# Reading a build-up curve: why a rough dipole sheet gives a uniform potential

A dipole layer at an interface shifts the electric potential by a step $V$ from one side to the other. If the interface is corrugated, some parts of the layer lie closer to a point underneath than others, yet the potential $\varphi$ down there comes out the same everywhere. A build-up curve shows how: calculate the potential from a narrow strip of sheet centred over the point, widen the strip, and plot the running total.

The model here is an ideal, infinitely thin sheet in a uniform dielectric, with $V=500$ mV and sinusoidal ridges of amplitude 0.3 nm and period 5 nm. Both observation points lie 1 nm below the mean plane, one under a crest and one under a trough.

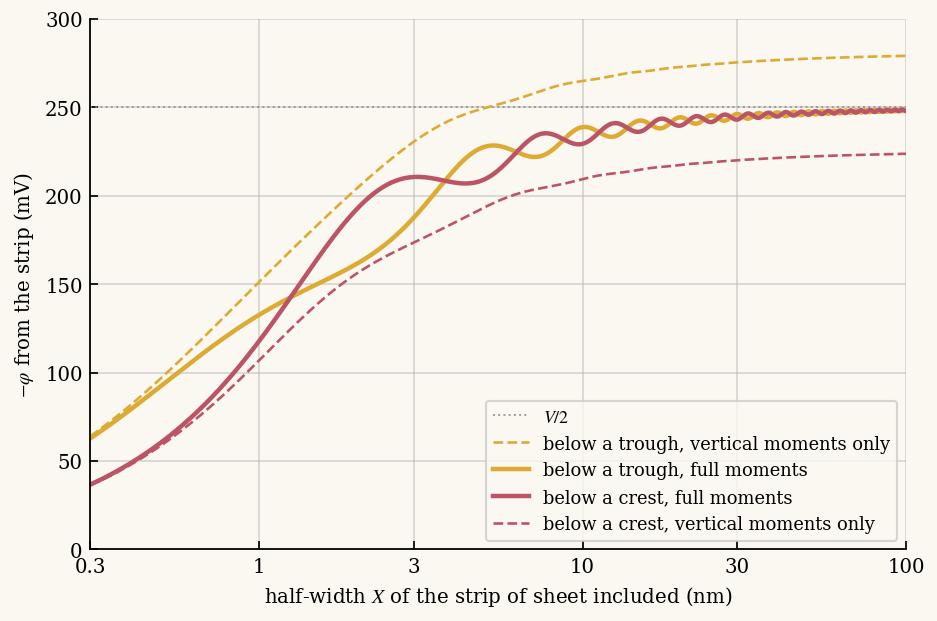

**1. Start at the right-hand edge.** A running total has physical meaning for the whole sheet only where it has settled. Compare the two colours there. The solid curves, for dipoles that stand perpendicular to the local surface, have come together near the dotted line. The dashed curves, which keep only the vertical part of each dipole, have levelled off about 55 mV apart. That gap is a real lateral variation, and the sideways parts of the dipoles remove it.

**2. Ask what each solid curve measures.** For a uniform sheet of perpendicular dipoles, the potential depends only on the angle that the sheet fills as seen from the point. Tilting a piece of surface changes its area and its apparent size together, and the angle accounts for both. For a strip of half-width $X$,

$$-\varphi=\frac{V}{180^\circ}\,\theta,\qquad \tan\theta=\frac{X}{g},$$

where $g$ is the height of the strip's edge above the point. The shape of the sheet between the edges does not appear.

**3. Test this at a crossing.** A quarter period from the centre, at $X=1.25$ nm, the edge is at mean height for both points, so $g=1$ nm and $\theta\approx51^\circ$. Multiply 500 mV by 51/180 and compare the result with the height at which the solid curves first cross. One point has a hill overhead and the other a dip, yet their totals are equal. Directly above and below that crossing, the dashed curves are still more than 40 mV apart.

The next crossing should come half a period later, when both edges are again at mean height. Look for it between the 3 and 10 nm grid lines.

**4. Use the falling stretches.** Follow the solid red curve just past 3 nm. It sags, so the newly added sheet is working against what came before. Here the strip has passed the first trough and is climbing the next flank, which rises more steeply than the line of sight from the point. The point therefore sees this flank's upper face, through the sheet, and that face counts with the opposite sign. The flank takes back part of the angle that the trough had added. The dashed red curve keeps rising through the same interval: vertical dipoles overhead all contribute with one sign, so nothing is taken back.

**5. Separate edge effects from lasting differences.** The solid curves keep weaving around each other because the edge of the strip keeps riding up and down. For a wide strip, $\theta$ falls short of $90^\circ$ by about $g/X$ radians. The edge heights for the two points differ by at most 0.6 nm, so the solid curves can differ by about

$$\frac{500\ \text{mV}}{\pi}\times\frac{0.6\ \text{nm}}{X}.$$

At $X=10$ nm this is roughly 10 mV, which you can check on the vertical grid line there. At 100 nm it is 1 mV. The dashed gap hardly changes over the same tenfold widening. This is the general test for a build-up curve: a difference that shrinks as $1/X$ here belongs to the cut edge, while one that stays belongs to the sheet.

The uniform potential thus does not require the roughness to be small compared with the distance to the sheet. An endless sheet fills the whole half-space of directions above either point, whatever its relief, so $\theta$ reaches $90^\circ$ and $-\varphi$ reaches $V/2$. What the argument does require is a constant dipole density per true surface area, directed along the local normal. Patchy coverage would make the potential vary even under a perfectly flat sheet.